# Which sheet is nearest to the 1/L law?

A point charge in a model two-dimensional sheet is repeated in square cells of side $L$, with a uniform neutralizing background in the sheet. Linear electrostatics gives its image energy $\alpha$, the spurious energy due to the repetition. Here $\kappa$ is the dielectric constant of the surroundings and $r_s$ the sheet's screening length.

**Task.** If $|\alpha|\propto 1/L$, doubling $L$ halves it. Using only the curves in panel (a), order the sheets from nearest to this law to farthest. Then estimate $|\alpha|$ for the teal sheet at $L=24$ nm, beyond the panel's edge.

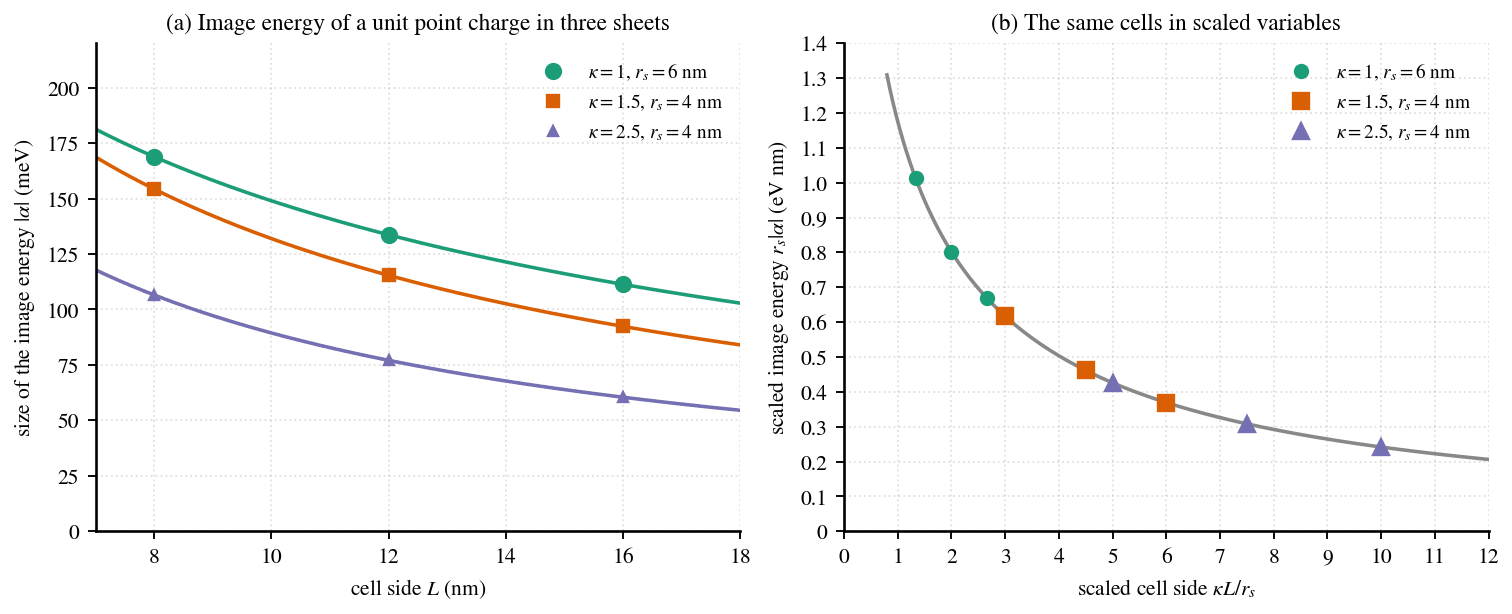

**Reasoning.** Compare the markers at 8 and 16 nm. Teal keeps about 66% of its height, orange about 60%, violet less still. The order is violet, orange, teal.

The sheet's own screening matters up to distances of about $r_s/\kappa$. Well beyond that, charges interact almost as $1/(\kappa r)$, which leads to the $1/L$ law. So $\kappa L/r_s$ sets the shape, and in panel (b) all nine cells fall on one curve.

That curve supplies the missing cell. For teal, $\kappa L/r_s=24/6=4$. Read the grey curve's height there, between two orange squares, and divide by $r_s=6$ nm: $|\alpha|$ is a little over 80 meV.